# Nanocontact resistance: what happens when one thing changes?

A metal probe touches a metal line of the same material through a circular hole of radius $a$ in a thin insulating film. The resistance of this contact has a diffusive part and a ballistic part, and the two respond differently to scattering, size and temperature. This page derives both parts and then uses them to predict four responses.

## Premises and conventions

- Both sides are the same degenerate, isotropic conductor with a spherical parabolic band, resistivity $\rho$ and mean free path $l$.
- $R$ is the voltage between points far from the hole on either side, divided by the current, in the limit of small voltage.
- The film is much thinner than $a$, and no current passes through it.
- $e$ is the magnitude of the electron charge, and $k_F$ is the Fermi wavenumber.

The example is a model metal at 300 K with an assumed electron density $n$ = 80 nm$^{-3}$ and an assumed mean free path $l$ = 40 nm. The hole has radius $a$ = 20 nm. One material value enters, in the cooling case: the Debye temperature of copper. The resistances below are therefore those of the model, not of copper.

## The two limits

### Diffusive limit, $a \gg l$

Ohm's law holds locally, so the potential obeys Laplace's equation. By antisymmetry the hole is an equipotential. Let $U$ be the voltage between the hole and a distant point on one side. With $r$ the distance from the axis and $z$ the distance from the film, define $\xi \ge 0$ by

$$\frac{r^2}{1+\xi^2}+\frac{z^2}{\xi^2}=a^2 .$$

The solution is

$$\varphi = U\left(1-\frac{2}{\pi}\arctan\xi\right).$$

It equals $U$ on the hole, where $\xi=0$, and vanishes far away. On the film $\partial\xi/\partial z=0$, so no current enters the insulator. Close to the hole $\xi \approx z/\sqrt{a^2-r^2}$, which gives the current

$$I=\int_0^a \frac{2U}{\pi\rho\sqrt{a^2-r^2}}\,2\pi r\,dr=\frac{4aU}{\rho}.$$

Each side contributes $\rho/(4a)$. The two sides are in series, which gives the Maxwell resistance

$$R_M=\frac{\rho}{2a}.$$

### Ballistic limit, $a \ll l$

Electrons cross the hole without scattering near it. Those coming from the side with the higher electron energy carry an excess density $g\,eU$, where $U$ is now the full voltage and $g$ is the density of states at the Fermi level per volume and energy, both spins included. This density refers to a full sphere of directions, of which the half moving towards the hole contributes. Averaging the normal velocity gives

$$I=\pi a^2 e^2 g v_F U\cdot\frac12\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac{\pi a^2e^2gv_F}{4}\,U .$$

The Einstein relation $1/\rho=e^2gD$ with $D=v_Fl/3$ turns $e^2gv_F$ into $3/(\rho l)$. The result is the Sharvin resistance

$$R_S=\frac{4\rho l}{3\pi a^2}.$$

### The product $\rho l$

For the parabolic band, $g v_F=k_F^2/(\pi^2\hbar)$ and $k_F=(3\pi^2n)^{1/3}$, so

$$\rho l=\frac{3\pi^2\hbar}{e^2k_F^2}\equiv K .$$

$K$ depends on the electron density and not on the scattering. The same holds for $R_S$ at fixed $a$.

Counting channels confirms this. A hole with $k_Fa\gg1$ passes $(k_Fa/2)^2$ transverse modes, each with conductance $2e^2/h$, and the inverse of their sum is again $R_S$. In the example $k_Fa$ = 267.

## The crossover

Setting $R_M=R_S$ gives the crossover radius

$$a_c=\frac{8l}{3\pi}.$$

Between the limits this page adopts the interpolation

$$R=R_M+R_S=K\left(\frac{1}{2al}+\frac{4}{3\pi a^2}\right).$$

Since $R_M/R_S=a/a_c$, it reduces to $R_M$ for $a\gg a_c$ and to $R_S$ for $a\ll a_c$. With $x=a/a_c$, the Maxwell share of $R$ is $x/(1+x)$ and the Sharvin share is $1/(1+x)$.

In the example $a_c$ = 34.0 nm and $x$ = 0.589. The contact lies on the ballistic side, so the Sharvin share exceeds one half.

## The question

Start from the contact above and make one change at a time:

- **A. More scattering.** Added defects halve $l$ at fixed $n$.
- **B. Smaller hole.** The radius is halved.
- **C. Cooling.** The temperature is lowered from 300 K to 150 K, with phonons as the sole source of scattering.
- **D. Fewer electrons.** The density $n$ is halved at fixed $l$.

Everything not named stays fixed; $\rho$ follows from $K/l$. Does $R$ rise or fall, by roughly how much, and where does the crossover go?

## Prediction by reasoning

**A.** Halving $l$ at fixed $K$ doubles $\rho$. The Maxwell part doubles and the Sharvin part stays. The increase in $R$ equals the old $R_M$, which is less than half of the old $R$. So $R$ rises by less than half of its old value, although the resistivity has doubled. The crossover radius halves.

There is a trap here. Inserting the new $l$ but the old $\rho$ into $R_S$ would halve the Sharvin part. That contradicts $\rho l=K$: the two quantities must change together.

**B.** Halving $a$ doubles $R_M$ and quadruples $R_S$. The factor for $R$ lies between 2 and 4, and it exceeds 3 because the Sharvin share is more than one half. The crossover radius stays, since it depends on $l$ alone.

**C.** Take the phonon resistivity in Bloch–Grüneisen form with Debye temperature $\Theta$:

$$\rho(T)\propto T\,J(T),\qquad J(T)=\int_0^1 s^3\left(\frac{w}{\sinh w}\right)^2ds,\qquad w=\frac{\Theta s}{2T}.$$

Cooling raises $w$, and $w/\sinh w$ falls as $w$ rises, so $J$ falls too. Halving $T$ therefore cuts $\rho$ to less than half. The drop in $R$ is larger than $R_M/2$ and smaller than $R_M$, because $R_S$ remains as a floor. The mean free path more than doubles, and so does $a_c$. The contact moves deeper into the ballistic regime.

**D.** Both parts are proportional to $K$, and $K\propto k_F^{-2}\propto n^{-2/3}$. Halving $n$ multiplies both parts by $2^{2/3}$, whatever the radius. The crossover does not move, because $l$ is fixed.

The factor for $R_M$ is not 2 because $l$, not the relaxation time $\tau$, is held fixed. At fixed $\tau$ and mass, $l=v_F\tau$ would shrink by $2^{-1/3}$. Then $\rho$ and $R_M$ would double, while $R_S$ would still grow by $2^{2/3}$.

## Prediction by calculation

The density gives $K$ = 685 Ω nm², hence $\rho=K/l$ = 17.1 Ω nm.

Cases A and C share one formula. If scattering changes the resistivity by a factor $q$ at fixed $n$ and $a$, then

$$\frac{R'}{R}=\frac{1+qx}{1+x}.$$

Case A has $q=2$. For case C, the compiled Debye temperature of copper, $\Theta$ = 343 K (Wikipedia, temperature not stated), gives

$$q=\frac{T_1J(T_1)}{T_0J(T_0)},$$

where $T_0$ and $T_1$ are the initial and final temperatures. The value is $q$ = 0.407, so the mean free path grows to 98.2 nm.

Case B follows from the two powers of $a$:

$$\frac{R'}{R}=\frac{4+2x}{1+x}.$$

Case D gives $R'/R=2^{2/3}$.

| Case | $R_M$ (Ω) | $R_S$ (Ω) | $R$ (Ω) | Change of $R$ (%) | $a_c$ (nm) |
|---|---|---|---|---|---|
| Start | 0.428 | 0.726 | 1.15 | 0 | 34.0 |
| A: $l$ halved | 0.856 | 0.726 | 1.58 | 37.1 | 17.0 |
| B: $a$ halved | 0.856 | 2.91 | 3.76 | 226 | 34.0 |
| C: cooled | 0.174 | 0.726 | 0.901 | −22.0 | 83.4 |
| D: $n$ halved | 0.679 | 1.15 | 1.83 | 58.7 | 34.0 |

All four signs and bounds agree with the reasoning. Case A also changes the regime: the hole has kept its radius, but $a_c$ has dropped below it. The contact that began with a larger Sharvin part ends with a larger Maxwell part.

## The same change in another contact

Repeat case A with a hole of radius 200 nm. Its Maxwell share is larger, so the response must be stronger. The relative increase on halving $l$ equals the initial Maxwell share:

$$f=\frac{R'-R}{R}=\frac{x}{1+x}.$$

For this wider hole $f$ is 85.5 %, compared with 37.1 % for the original one. The limits are 100 % for $a\gg a_c$ and zero for $a\ll a_c$.

The relation can be inverted to find the radius at which a chosen response occurs:

$$a=a_c\,\frac{f}{1-f}.$$

A response of one tenth requires $a=a_c/9$, which is 3.77 nm in the model metal. Here $a_c$ is the crossover radius before the defects are added.

The curves for halved $l$ and halved $a$ approach the same factor of 2 in wide holes, the first from below and the second from above. Plotted is $R'/R$ for all four changes against the initial radius, each starting from $l$ = 40 nm and $n$ = 80 nm$^{-3}$ at 300 K, with cooling to 150 K in case C. Only the response to a lower electron density is the same at every radius.

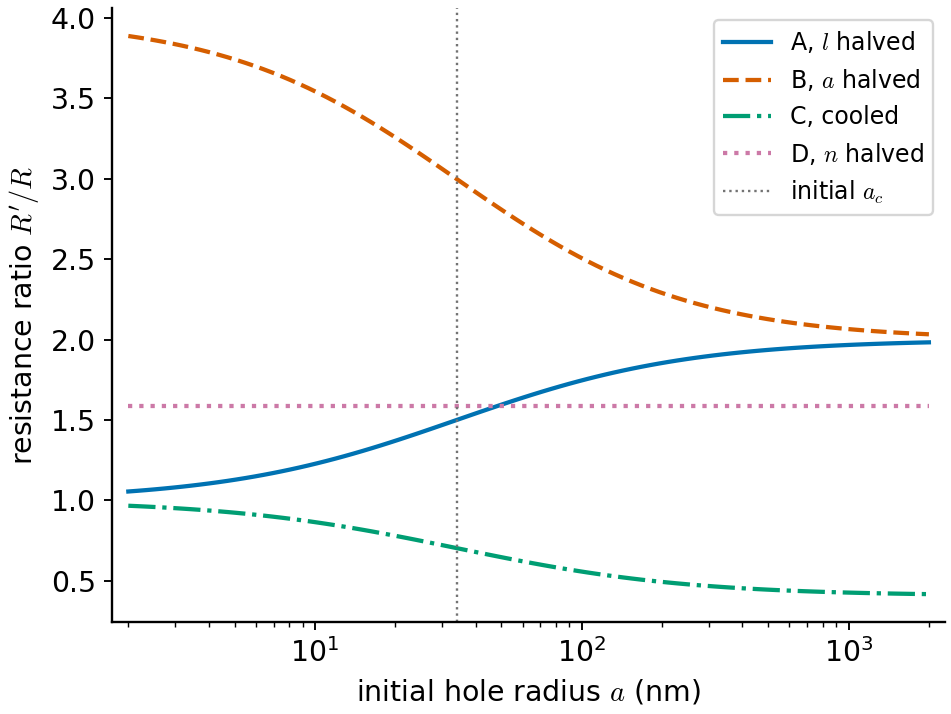

## Working rule

Split $R$ into its two parts before predicting a response. A change in scattering acts on the Maxwell part and shifts the crossover. A change in radius acts on both parts, with different powers, and leaves the crossover in place. A change in density at fixed mean free path rescales both parts equally and also leaves the crossover in place.